# The effective Hessian on a spin-crossing seam

## Premises

**Student:** My search for the lowest crossing of a singlet and a triplet has stopped at a geometry where the two energies agree, and both Hessians there are positive definite. Why isn't that enough to call it a minimum?

**Lecturer:** Because the energy is to be minimised on the set where the states cross, and that set can be curved. Its bending adds a term to the second derivative of the energy, and we shall see that this term can reverse the sign. I need four premises.

1. The nuclei are clamped, the electronic Hamiltonian $\hat H$ is spin-free, and there is no external field. States 1 and 2 have different total spins, $S_1\ne S_2$.
2. The molecule has $N\ge3$ nuclei and is not linear at the geometry $q_0$ under study. Removing three translations and three rotations leaves $n=3N-6$ internal coordinates $q$. I give them all the dimension of length and use the Euclidean scalar product in them.
3. The energies $E_1(q)$ and $E_2(q)$ are twice continuously differentiable near $q_0$ and equal at $q_0$. Their gradients are the column vectors $g_i=\nabla E_i$, so the forces are $-g_i$, and their Hessians are $H_i$. Both are taken at $q_0$ unless I say otherwise.
4. The gradient difference $d=g_1-g_2$ is not zero.

The *seam* is the set on which the gap $D=E_1-E_2$ vanishes. A *minimum-energy crossing point*, or MECP, is a local minimum of the common energy on the seam.

**Student:** You have imposed one condition, $D=0$. For two levels to be degenerate, the diagonal elements must agree and the off-diagonal element must vanish as well.

**Lecturer:** Premise 1 supplies the second condition at every geometry. A spin-free Hamiltonian commutes with $\hat S^2$, so, with spin in units of $\hbar$,

$$0=\langle1|[\hat S^2,\hat H]|2\rangle=\big[S_1(S_1+1)-S_2(S_2+1)\big]\langle1|\hat H|2\rangle .$$

The bracket is not zero, so the coupling is. The single condition $D=0$ remains.

## The shape of the seam

**Student:** Then the seam is perpendicular to $d$. I remove that direction from $H_1$ and diagonalise what is left.

**Lecturer:** That gives the curvature of $E_1$ on the tangent plane, and points of that plane need not lie on the seam. Let us find the seam itself. Put $u=d/|d|$ and complete it to an orthonormal basis with vectors $t_1,\dots,t_{n-1}$, the columns of an $n\times(n-1)$ matrix $T$. Orthonormality and completeness read

$$T^{\mathsf T}T=\mathbb 1,\qquad T^{\mathsf T}u=0,\qquad TT^{\mathsf T}=\mathbb 1-uu^{\mathsf T}\equiv P. \tag{1}$$

Thus $P$ is the projector orthogonal to $g_1-g_2$. Any nearby geometry can be written as $q_0+T\xi+\eta u$, with $n-1$ tangential coordinates $\xi_\alpha$ and one normal coordinate $\eta$. At $q_0$ we have $\partial D/\partial\eta=d\cdot u=|d|$, which is not zero by premise 4. The implicit function theorem then says that, near $q_0$, the equation $D=0$ has a unique solution $\eta=h(\xi)$, twice continuously differentiable, with $h(0)=0$. The seam is the surface

$$q(\xi)=q_0+T\xi+h(\xi)\,u, \tag{2}$$

and its dimension is $n-1=3N-7$.

**Student:** The theorem says that $h$ exists. It doesn't tell me what $h$ is.

**Lecturer:** We need its first and second derivatives at the origin, and the chain rule gives them. Write $\partial_\alpha=\partial/\partial\xi_\alpha$. For any function $F$ of the geometry with Hessian $H_F$, evaluated along the surface (2),

$$\partial_\alpha F=\nabla F\cdot(t_\alpha+u\,\partial_\alpha h), \tag{3}$$

$$\partial_\alpha\partial_\beta F=(t_\alpha+u\,\partial_\alpha h)^{\mathsf T}H_F\,(t_\beta+u\,\partial_\beta h)+(\nabla F\cdot u)\,\partial_\alpha\partial_\beta h. \tag{4}$$

Take $F=D$. It vanishes for all small $\xi$, so both left sides are zero. At the origin $\nabla D=|d|\,u$, which is orthogonal to each $t_\alpha$, and (3) reduces to $|d|\,\partial_\alpha h=0$. The first derivatives of $h$ therefore vanish there. With that, (4) becomes

$$0=t_\alpha^{\mathsf T}(H_1-H_2)\,t_\beta+|d|\,\partial_\alpha\partial_\beta h .$$

In matrix form, the second derivatives of $h$ at the origin are

$$h''=-\frac{T^{\mathsf T}(H_1-H_2)\,T}{|d|}. \tag{5}$$

A step in the tangent plane opens a gap of second order if the two curvatures differ along it. The normal displacement $h\simeq\frac12\xi^{\mathsf T}h''\xi$ closes that gap again.

## The energy on the seam

**Student:** But that displacement is of second order in the step. Surely I can drop it.

**Lecturer:** The energy changes linearly with a normal displacement, so its contribution is of second order too, the same order as the curvature you want. Define the seam energy $\varepsilon(\xi)=E_1(q(\xi))$, which equals $E_2(q(\xi))$. Equation (3) with $F=E_1$ gives its gradient at the origin as $T^{\mathsf T}g_1$. A minimum requires this to vanish, and from now on I assume that $q_0$ is such a *stationary point of the seam*. Then $g_1$ has no tangential component, and neither has $g_2=g_1-d$. Hence

$$g_1=a_1u,\qquad g_2=a_2u,\qquad a_1-a_2=|d|>0, \tag{6}$$

where $a_1$ and $a_2$ are the signed slopes of the two surfaces along $u$. The gradients are collinear, and by premise 4 at least one of them is not zero.

Now put $F=E_1$ in (4). The Hessian of $\varepsilon$ at the origin is

$$K=T^{\mathsf T}H_1T+a_1h''.$$

The first term is your tangent-plane curvature. The second is the slope times the bending of the seam. Inserting (5) and $|d|=a_1-a_2$,

$$K=T^{\mathsf T}\left[H_1-\frac{a_1}{a_1-a_2}(H_1-H_2)\right]T .$$

The coefficient of $H_1$ is $1-a_1/(a_1-a_2)=-a_2/(a_1-a_2)$, so

$$K=T^{\mathsf T}WT,\qquad W=\frac{a_1H_2-a_2H_1}{a_1-a_2}. \tag{7}$$

This $W$ is the effective Hessian.

**Student:** You singled out state 1. Had I followed state 2, I would have started from a different Hessian and a different slope.

**Lecturer:** You would have found $T^{\mathsf T}H_2T+a_2h''$, and

$$H_2-\frac{a_2}{a_1-a_2}(H_1-H_2)=\frac{a_1H_2-a_2H_1}{a_1-a_2}=W .$$

The two tangent-plane curvatures differ, and the two bending terms make up the difference.

**Student:** If the states enter on an equal footing, why not take the mean of the Hessians?

**Lecturer:** Subtract the mean from (7):

$$W-\frac{H_1+H_2}{2}=\frac{a_1+a_2}{2(a_1-a_2)}\,(H_2-H_1).$$

The mean gives the right $K$ in two cases: when the gradients are equal and opposite, so that $a_1+a_2=0$, or when $h''=0$. In any other case the projected right side is not zero.

**Student:** I would have treated a constraint with a Lagrange multiplier. Where is it?

**Lecturer:** It is already in (7). Define

$$L=E_1-\lambda D=(1-\lambda)E_1+\lambda E_2,\qquad \lambda=\frac{a_1}{a_1-a_2},$$

with $\lambda$ held fixed at this value. Equations (6) and (7) then say

$$\nabla L=(1-\lambda)g_1+\lambda g_2=0,\qquad W=(1-\lambda)H_1+\lambda H_2. \tag{8}$$

So $W$ is the Hessian of the Lagrangian. This also frees the result from the parametrisation (2). Take any twice differentiable curve $q(\tau)$ in the seam that passes through $q_0$ at $\tau=0$, with velocity $\dot q$ and acceleration $\ddot q$. On the seam $L$ equals the common energy $E$, so at $q_0$

$$\frac{d^2E}{d\tau^2}=\dot q^{\mathsf T}W\dot q+\nabla L\cdot\ddot q=\dot q^{\mathsf T}W\dot q. \tag{9}$$

The acceleration drops out because $\nabla L=0$. If $\tau$ is the arc length, $\dot q$ is a unit tangent vector, and (9) is the curvature of the energy in that direction.

## Peaked and sloped crossings

**Student:** I have the lengths of the gradients, not your signed slopes. How do I write $W$ with those?

**Lecturer:** Go through the signs that $a_1>a_2$ allows. If the gradients are antiparallel, then $a_1=|g_1|$ and $a_2=-|g_2|$. One surface rises along $u$ while the other falls, and the crossing is called *peaked*. Equation (7) becomes

$$W=\frac{|g_1|H_2+|g_2|H_1}{|g_1|+|g_2|}.$$

If they are parallel, both surfaces rise in the same direction, and the crossing is called *sloped*. Either $a_i=|g_i|$ for both states or $a_i=-|g_i|$ for both. A common sign cancels between numerator and denominator, so in both cases

$$W=\frac{|g_1|H_2-|g_2|H_1}{|g_1|-|g_2|}.$$

Together, at a stationary point of the seam,

$$\boxed{W=\frac{|g_1|H_2+s\,|g_2|H_1}{|g_1|+s\,|g_2|}} \tag{10}$$

with $s=+1$ for antiparallel gradients and $s=-1$ for parallel ones.

**Student:** The indices look crossed: the gradient of state 1 multiplies the Hessian of state 2. And with $s=-1$ the denominator could vanish.

**Lecturer:** Test the indices with $g_1=0$. Then $a_1=0$, the bending of the seam costs state 1 nothing at second order, and $K$ must be $T^{\mathsf T}H_1T$. Equation (10) gives $W=H_1$ for either value of $s$, as required. As for the denominator, parallel gradients have $\big||g_1|-|g_2|\big|=|d|$, which premise 4 keeps away from zero.

**Student:** Still, $W$ is a weighted mean with weights that add up to one. A mean of two positive definite matrices is positive definite.

**Lecturer:** That holds when neither weight is negative. At a peaked crossing $0<\lambda<1$, and your argument is sound: if both Hessians are positive definite on the tangent plane, so is $W$. At a sloped crossing $\lambda>1$ or $\lambda<0$, and one weight is negative. Label the states so that $|g_1|>|g_2|$, choose a unit tangent vector $t$, and suppose that both curvatures $c_i=t^{\mathsf T}H_it$ are positive. Then (10) gives

$$t^{\mathsf T}Wt=\frac{|g_1|c_2-|g_2|c_1}{|g_1|-|g_2|}<0\quad\Longleftrightarrow\quad\frac{c_2}{c_1}<\frac{|g_2|}{|g_1|}. \tag{11}$$

Under that inequality the seam bends downhill so strongly that the energy lost by descending the slope exceeds the energy gained from the tangential step.

## Counting eigenvalues

**Student:** To get $K$ I need the whole basis $T$. Can I work with the projector instead?

**Lecturer:** Yes. From (1) and (7), $PWP=TKT^{\mathsf T}$. If $Kv=\mu v$, then

$$PWP\,(Tv)=TKv=\mu\,Tv,$$

so each of the $n-1$ eigenvalues of $K$ is an eigenvalue of $PWP$, with an eigenvector in the tangent plane. The remaining eigenvector is $u$, with eigenvalue zero because $Pu=0$. That zero comes from the projection and is discarded. The other $3N-7$ eigenvalues are the curvatures of the energy within the seam.

**Student:** And a minimum is the same thing as all of them being positive?

**Lecturer:** The two directions of that statement differ. Taylor's theorem at the stationary point gives

$$\varepsilon(\xi)=\varepsilon(0)+\tfrac12\,\xi^{\mathsf T}K\xi+o(|\xi|^2).$$

Let $\mu_{\min}$ be the lowest eigenvalue of $K$. If it is positive, the quadratic term is at least $\frac12\mu_{\min}|\xi|^2$ and exceeds the remainder for small enough $\xi\ne0$. So **$3N-7$ positive eigenvalues are sufficient for a strict local MECP.**

If it is negative, set $\xi=\tau v$ with $v$ its unit eigenvector. The energy changes by $\frac12\mu_{\min}\tau^2+o(\tau^2)$, which is negative for small $\tau\ne0$. So **the absence of negative eigenvalues is necessary.** Equations (2) and (5) also give you the way down: the geometry

$$q_0+\tau\,Tv+\tfrac12\tau^2\,(v^{\mathsf T}h''v)\,u$$

keeps the gap closed through second order and has a lower energy. Both statements concern a neighbourhood of $q_0$, so separate minima of the seam must still be compared by their energies.

**Student:** You skipped $\mu_{\min}=0$. And I am not convinced that the projection matters: a negative eigenvalue of $W$ itself ought to rule out a minimum.

**Lecturer:** One example answers both points. In two dimensionless coordinates take

$$E_1=x-x^2+f(z),\qquad E_2=-x-x^2+f(z),$$

with $f'(0)=0$. The seam is the line $x=0$, and the energy on it is $f(z)$. At the origin the gradients are $(1,0)$ and $(-1,0)$, so (10) gives $W=\mathrm{diag}(-2,f''(0))$ and $K=f''(0)$. For $f=z^2$ the origin is an MECP although $W$ has a negative eigenvalue, because that eigenvalue belongs to a direction that leaves the seam. For $f=z^4$ and $f=-z^4$ we get $K=0$ both times, yet the first is a minimum and the second a maximum. With $\mu_{\min}=0$, second derivatives do not decide.

## Changing coordinates

**Student:** Here is a more serious objection. Where a gradient does not vanish, the Hessian picks up an extra term under a nonlinear change of coordinates. At least one of your gradients does not vanish, so your verdict could depend on my coordinates.

**Lecturer:** The extra terms cancel in $W$. Let $q=q(q')$ be a twice continuously differentiable change of coordinates with invertible Jacobian $J_{ab}=\partial q_a/\partial q'_b$. The chain rule gives

$$g_i'=J^{\mathsf T}g_i,\qquad H_i'=J^{\mathsf T}H_iJ+\sum_a(g_i)_a\,\nabla'\nabla'q_a .$$

Multiplying the first equation of (8) by $J^{\mathsf T}$ shows that the new gradients obey it with the same $\lambda$. Form the combination with weights $1-\lambda$ and $\lambda$. The coefficient of each $\nabla'\nabla'q_a$ is then a component of $\nabla L$, which is zero, and therefore

$$W'=J^{\mathsf T}WJ .$$

Further, $d'\cdot t'=d\cdot Jt'$ for any vector $t'$, so $J$ maps the new tangent plane onto the old one. Hence $JT'=TC$ for some invertible matrix $C$, and $K'=C^{\mathsf T}KC$. By Sylvester's law of inertia, $K'$ and $K$ have the same numbers of positive, zero and negative eigenvalues. The sizes of the eigenvalues depend on the coordinates, but the verdict does not.

**Student:** My Hessians are Cartesian, with $3N$ rows. Won't the rotations contaminate the count?

**Lecturer:** Let $X$ collect the $3N$ Cartesian coordinates, and read gradients, Hessians and $P$ as Cartesian for this step. The energies depend on $X$ through $q$, so $\nabla L=0$ still holds. An infinitesimal rotation displaces $X$ along $\Omega X$, where $\Omega$ is a constant antisymmetric matrix. Without an external field the energies are invariant, so $g_i(X)\cdot\Omega X=0$ at every $X$. Differentiating this with respect to $X$ gives $H_i\Omega X+\Omega^{\mathsf T}g_i=0$, that is,

$$H_i\,\Omega X=\Omega g_i .$$

A rotation therefore need not be a null vector of either Hessian. For the effective Hessian, however,

$$W\,\Omega X=\Omega\,\big[(1-\lambda)g_1+\lambda g_2\big]=0 .$$

A translation is a constant vector $e$ with $g_i(X)\cdot e=0$ at every $X$, and differentiation gives $H_ie=0$, hence $We=0$. The same invariance relations make all six rigid motions orthogonal to $d$, so $P$ leaves them unchanged. They are independent because the molecule is not linear. The Cartesian $PWP$ thus has seven null vectors: three translations, three rotations and $u$. The displacements orthogonal to the rigid motions serve as internal coordinates near $q_0$, so the remaining $3N-7$ eigenvalues are the ones to inspect.

## A model of the phenyl cation crossing

**Student:** Then show me two positive definite Hessians failing, with numbers. My molecule is the phenyl cation.

**Lecturer:** $\mathrm{C_6H_5^+}$ has 11 nuclei. A nonlinear geometry has 27 internal coordinates, and the seam has 26 dimensions. Beyond that count I use a model with assumed parameters, so the results are the model's and not the molecule's. Let $x$ be an in-plane deformation of the ring, $z$ an out-of-plane deformation, and $y$ the vector of the other 25 coordinates. With the singlet as state 1 and the triplet as state 2, take

$$E_1=\tfrac12kx^2+\tfrac12b_1z^2+\tfrac12\kappa|y|^2,$$

$$E_2=\Delta+\tfrac12k(x-x_0)^2+\tfrac12b_2z^2+\tfrac12\kappa|y|^2 .$$

| Assumed parameter | Symbol | Value |
|---|---|---|
| Triplet minimum above singlet minimum | $\Delta$ | 0.8 eV |
| Displacement between the minima | $x_0$ | 0.2 Å |
| In-plane force constant | $k$ | 20 eV/Å² |
| Out-of-plane force constant, singlet | $b_1$ | 10 eV/Å² |
| Out-of-plane force constant, triplet | $b_2$ | 2 eV/Å² |
| Force constant of the other coordinates | $\kappa$ | 15 eV/Å² |

Both Hessians are constant, diagonal and positive definite. Subtracting the energies,

$$D=kx_0(x-x_A)+\tfrac12(b_1-b_2)z^2,\qquad x_A=\frac{x_0}{2}+\frac{\Delta}{kx_0}.$$

Since $\partial D/\partial x=kx_0$ is not zero, premise 4 holds everywhere. The seam is

$$x=x_A-\beta z^2,\qquad\beta=\frac{b_1-b_2}{2kx_0}. \tag{12}$$

Call A the planar point $x=x_A$, $z=0$, $y=0$. It has $x_A$ = 0.300 Å and lies at $E_A=\frac12kx_A^2$ = 0.900 eV above the singlet minimum. Both gradients point along $x$ there, so A is a stationary point of the seam. Moreover, both gradients have zero $z$ component whenever $z=0$. A search that starts in that plane and steps along combinations of the gradients cannot leave it.

**Student:** So the search can stop at A, with both Hessians positive definite. What does (10) say?

**Lecturer:** The slopes are $a_1=kx_A$ = 6 eV/Å and $a_2=k(x_A-x_0)$ = 2 eV/Å. Both are positive, so the crossing is sloped, $s=-1$, and $\lambda=x_A/x_0$ = 1.50. The projector removes $x$. Each $y$ direction has the eigenvalue $\kappa$, because the two weights add up to one. The $z$ direction has

$$w_A=\frac{|g_1|b_2-|g_2|b_1}{|g_1|-|g_2|}=b_1-\frac{x_A}{x_0}(b_1-b_2),$$

which is −2 eV/Å². This agrees with (11), since $b_2/b_1$ = 0.200 is smaller than $|g_2|/|g_1|$ = 0.333. With one negative eigenvalue and 25 positive ones, A is a saddle point of the seam. The mean Hessian would give 6 eV/Å² along $z$ and pass A as a minimum.

**Student:** I want to see the energy go down without using your formula.

**Lecturer:** Substitute (12) into $E_1$ and use $2k\beta=(b_1-b_2)/x_0$:

$$\varepsilon=\tfrac12k(x_A-\beta z^2)^2+\tfrac12b_1z^2+\tfrac12\kappa|y|^2=E_A+\tfrac12w_Az^2+\tfrac12k\beta^2z^4+\tfrac12\kappa|y|^2. \tag{13}$$

The second derivative in $z$ at A is $w_A$, as (10) predicted. Setting $\partial\varepsilon/\partial z=w_Az+2k\beta^2z^3$ to zero gives two further stationary points, mirror images at $z=\pm z_B$ and $y=0$, with

$$z_B^2=-\frac{w_A}{2k\beta^2},\qquad E_A-E_B=\frac{w_A^2}{8k\beta^2}.$$

Expression (13) is a convex quadratic in $z^2$ plus a non-negative term in $y$, so these are the lowest points of the model's whole seam. With $\beta$ = 1 Å⁻¹, the point B has $z_B$ = 0.224 Å and $x_B=x_A-\beta z_B^2$ = 0.250 Å. It lies 25 meV below A.

How soft must the triplet be along $z$ for A to stop being a minimum? The plot shows the seam energy (13) at $y=0$ for three values of $b_2$, with the other parameters as in the table and both Hessians positive definite throughout: A is a minimum at 4 eV/Å², and its curvature vanishes at the threshold of (11), 3.33 eV/Å². At our value of 2 eV/Å², the energy first falls along the parabola $\frac12w_Az^2$ that the effective Hessian predicts, until the quartic term turns it upward at $\pm z_B$.

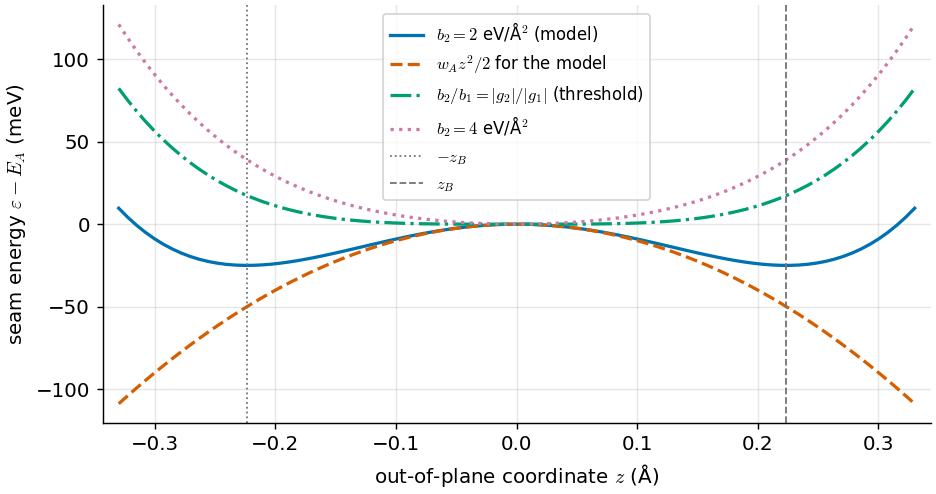

**Student:** Then B had better pass your test. The Hessians there are the same as at A, so what has changed?

**Lecturer:** The weights and the tangent plane. In the $(x,z)$ plane the gradients at B are $g_1=(kx_B,\,b_1z_B)$ and $g_2=(k(x_B-x_0),\,b_2z_B)$, with lengths 5.48 and 1.10 eV/Å. The $z$ component of $\nabla L=0$ reads

$$\big[(1-\lambda)b_1+\lambda b_2\big]z_B=0 .$$

Hence $\lambda=b_1/(b_1-b_2)$ = 1.25, so the crossing is still sloped, and the element $W_{zz}$ vanishes. The other diagonal elements are $W_{xx}=k$ and $\kappa$.

**Student:** A zero eigenvalue. That is the case you couldn't decide.

**Lecturer:** It is a zero of the unprojected $W$, and $z$ is not a tangent direction at B. By (12), the unit tangent in the $(x,z)$ plane is $t=(-2\beta z_B,\,1)/\sqrt{1+4\beta^2z_B^2}$. Therefore

$$w_B=t^{\mathsf T}Wt=\frac{4k\beta^2z_B^2}{1+4\beta^2z_B^2}=\frac{-2w_A}{1+4\beta^2z_B^2}.$$

You can confirm this from (13). Its second derivative in $z$ at B is $w_A+6k\beta^2z_B^2=-2w_A$. The arc length $\ell$ obeys $(d\ell/dz)^2=1+4\beta^2z^2$, and since the first derivative of the energy vanishes at B, dividing by this factor gives the curvature per unit arc length, which is $w_B$.

The projected effective Hessian at B thus has one eigenvalue of 3.33 eV/Å² and 25 eigenvalues of 15 eV/Å², besides the discarded zero along $u$. All 26 curvatures within the seam are positive, so B and its mirror image are the model's singlet–triplet MECPs.